\paragraph{Conventions.}
Two electronic states, decoupled from all others and without spin--orbit coupling, have a real diabatic matrix that depends smoothly on $N$ internal coordinates. Its traceless part and the energy gap are
\begin{equation}
H=\begin{pmatrix} D & H_{12}\\ H_{12} & -D\end{pmatrix},\qquad \Delta E=2\sqrt{D^2+H_{12}^2}. \label{eq:gap}
\end{equation}
The seam is the set $D=H_{12}=0$. Put $\mathbf g=\nabla D$ and $\mathbf h=\nabla H_{12}$, and assume $\mathbf g\neq0$. Where $\mathbf g\wedge\mathbf h\neq0$, the implicit function theorem makes the seam one smooth sheet of dimension $N-2$. A confluence, where two branches meet, therefore requires $\mathbf g\wedge\mathbf h=0$.

\paragraph{The model.}
For the ${}^2A_1$ and ${}^2B_2$ states of AlH$_2$ formed from Al + H$_2$, $N=3$. Here $B_2$ is even under reflection in the molecular plane and odd under the mirror exchanging the H atoms. Two coordinates $x,w$ preserve $C_{2v}$; the antisymmetric stretch $z$ breaks it. Take them as orthonormal lengths, with
\begin{equation}
D=ax,\qquad H_{12}=czw+\varepsilon+pw \label{eq:model}
\end{equation}
and assumed values $a=3$ eV/\AA{} and $c=2$ eV/\AA$^2$. The terms $\varepsilon+pw$ represent a static perturbation of $B_2$ symmetry, such as an in-plane electric field across the twofold axis, fixed in the molecular frame. We assume $\varepsilon=5$ meV and $p=0.03$ eV/\AA. All numerical results belong to this model. Without the perturbation, the seam consists of the lines $x=z=0$ and $x=w=0$, crossing at the origin.

\paragraph{A wrong attempt.}
``Seam branches cross generically, with or without symmetry. On the surface $D=0$ each branch is the zero set of a smooth function, $u$ or $v$, so
\begin{equation}
H_{12}=uv\qquad\text{(wrong as a general claim).} \label{eq:slip}
\end{equation}
The three conditions $D=u=v=0$ give a confluence of dimension $N-3$, a point for AlH$_2$. There the derivatives of $uv$ along the surface vanish, so \eqref{eq:model} gives $cw=0$ and $cz+p=0$. The confluence thus survives the perturbation and moves to
\begin{equation}
P:\quad x=w=0,\quad z=-p/c\qquad\text{(wrong conclusion),} \label{eq:wrong}
\end{equation}
that is, to $z=-0.0150$ \AA.''

\paragraph{The symptom.}
Inserting \eqref{eq:wrong} into \eqref{eq:model} gives $H_{12}=\varepsilon$, so $\Delta E=2|\varepsilon|$ by \eqref{eq:gap}. The supposed confluence does not lie on the seam.

\paragraph{The faulty line.}
Equation \eqref{eq:slip} assumes the crossing it is used to find. A confluence needs $D=0$, $H_{12}=0$, and the vanishing of the $N-1$ components of $\mathbf h$ perpendicular to $\mathbf g$. Without symmetry these are $N+1$ independent conditions on $N$ coordinates, and by the transversality theorem a generic matrix has no solution. In the model, three conditions fix $P$ and the fourth demands $\varepsilon=0$.

\paragraph{The mended derivation: where the factor comes from.}
Let $N=N_{\rm sym}+1$, with symmetric coordinates $Q$ and one coordinate $z$ reversed by a symmetry operation. Let the two diabatic states have opposite parity under it. Then $D$ is even in $z$ and $H_{12}$ is odd, so
\begin{equation}
D=D(Q,z^2),\qquad H_{12}=z\,f(Q,z^2). \label{eq:factor}
\end{equation}
Suppose $D$ and $f$ have a common zero at $z=0$, with linearly independent gradients along $Q$. Nearby the seam has two branches, each of dimension $N_{\rm sym}-1$: the symmetry-allowed branch $D=z=0$ and the accidental branch $D=f=0$. They meet where
\begin{equation}
z=0,\qquad D(Q,0)=f(Q,0)=0,
\end{equation}
a set of dimension $N_{\rm sym}-2$. On it
\begin{equation}
\mathbf h=f\,\mathbf e_z+z\nabla f=0,
\end{equation}
with $\mathbf e_z$ the unit vector along $z$, and hence $\mathbf g\wedge\mathbf h=0$. The excess of conditions is gone because symmetry makes $H_{12}$ and all its $Q$ derivatives vanish at $z=0$.

The independent gradients allow $x=D/a$ and $w=f/c$ as local coordinates, giving $H_{12}=czw$. Along $x=0$, $z=w=s/\sqrt2$ the gap is $|c|s^2$, quadratic in the distance $s$. For AlH$_2$, $N_{\rm sym}=2$ and the confluence is an isolated point. A small perturbation that preserves the symmetry preserves \eqref{eq:factor} and merely displaces this point.

\paragraph{Several coupling modes.}
With $k$ odd coordinates $z_i$, $H_{12}=\sum_i z_if_i$. On the symmetry-allowed seam, of dimension $N_{\rm sym}-1$, the vector $\mathbf h=\sum_i f_i\mathbf e_i$ is perpendicular to $\mathbf g$. Thus $\mathbf g\wedge\mathbf h=0$ needs all $k$ conditions $f_i=0$. If these are independent, their solution set on that seam has dimension
\begin{equation}
N_{\rm sym}-1-k,
\end{equation}
a negative value meaning generic absence. For $k\ge2$ the form $\sum_i z_if_i$ has rank $2k$ in the variables $z_i,f_i$, whereas a product of two linear forms has rank at most 2. The seam is then singular there without splitting into two smooth branches.

\paragraph{The size of the error.}
Put $\zeta=z+p/c$ in \eqref{eq:model}. The perturbed seam is the hyperbola
\begin{equation}
x=0,\qquad \zeta w=-\varepsilon/c,
\end{equation}
two disjoint curves. For one point on each, the inequality of arithmetic and geometric means bounds the squared distance:
\begin{equation}
(|\zeta_1|+|\zeta_2|)^2+(|w_1|+|w_2|)^2\ge 8|\varepsilon/c|,
\end{equation}
with equality at the vertices. Also $|\mathbf g\wedge\mathbf h|=|ac|\sqrt{\zeta^2+w^2}$ is smallest there. Hence
\begin{equation}
d_{\min}=\sqrt{8|\varepsilon/c|},\qquad |\mathbf g\wedge\mathbf h|_{\min}=|a|\sqrt{2|c\varepsilon|}.
\end{equation}
The wrong attempt predicts zero for both and for the gap at $P$. The model gives $d_{\min}=0.141$ \AA, $|\mathbf g\wedge\mathbf h|_{\min}=0.424$ eV$^2$/\AA$^2$ and $\Delta E(P)=10$ meV. The missed separation is 9.43 times the predicted displacement $|p/c|$. If $\varepsilon$ and $p$ are both proportional to the field, this ratio grows as the inverse square root of the field strength when the field is weakened.

The relative field strength $\lambda$ in the figure multiplies both $\varepsilon=5$ meV and $p=0.03$ eV/\AA{}, with $c=2$ eV/\AA$^2$ held fixed. On logarithmic axes the separation $d_{\min}$ of the two seam curves has slope $1/2$, while the displacement $|p/c|$ predicted by the wrong attempt has slope 1. Both vanish with the field, but the missed separation is the larger throughout the range shown, by a factor of 9.43 at $\lambda=1$ and by more at weaker fields.

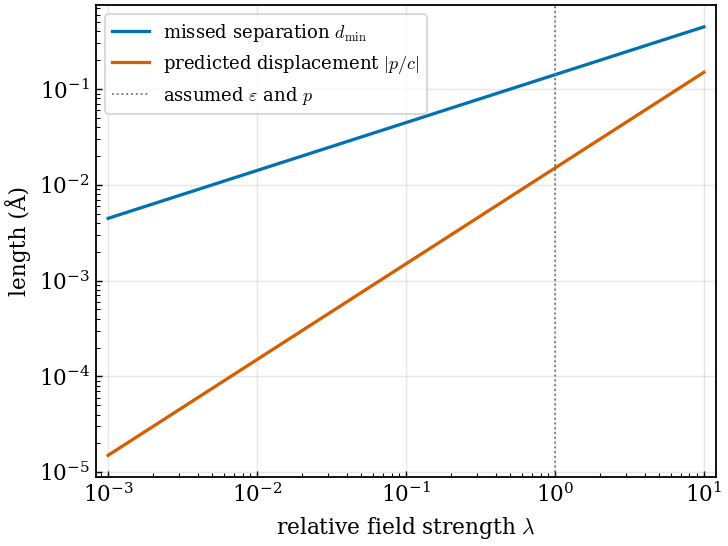

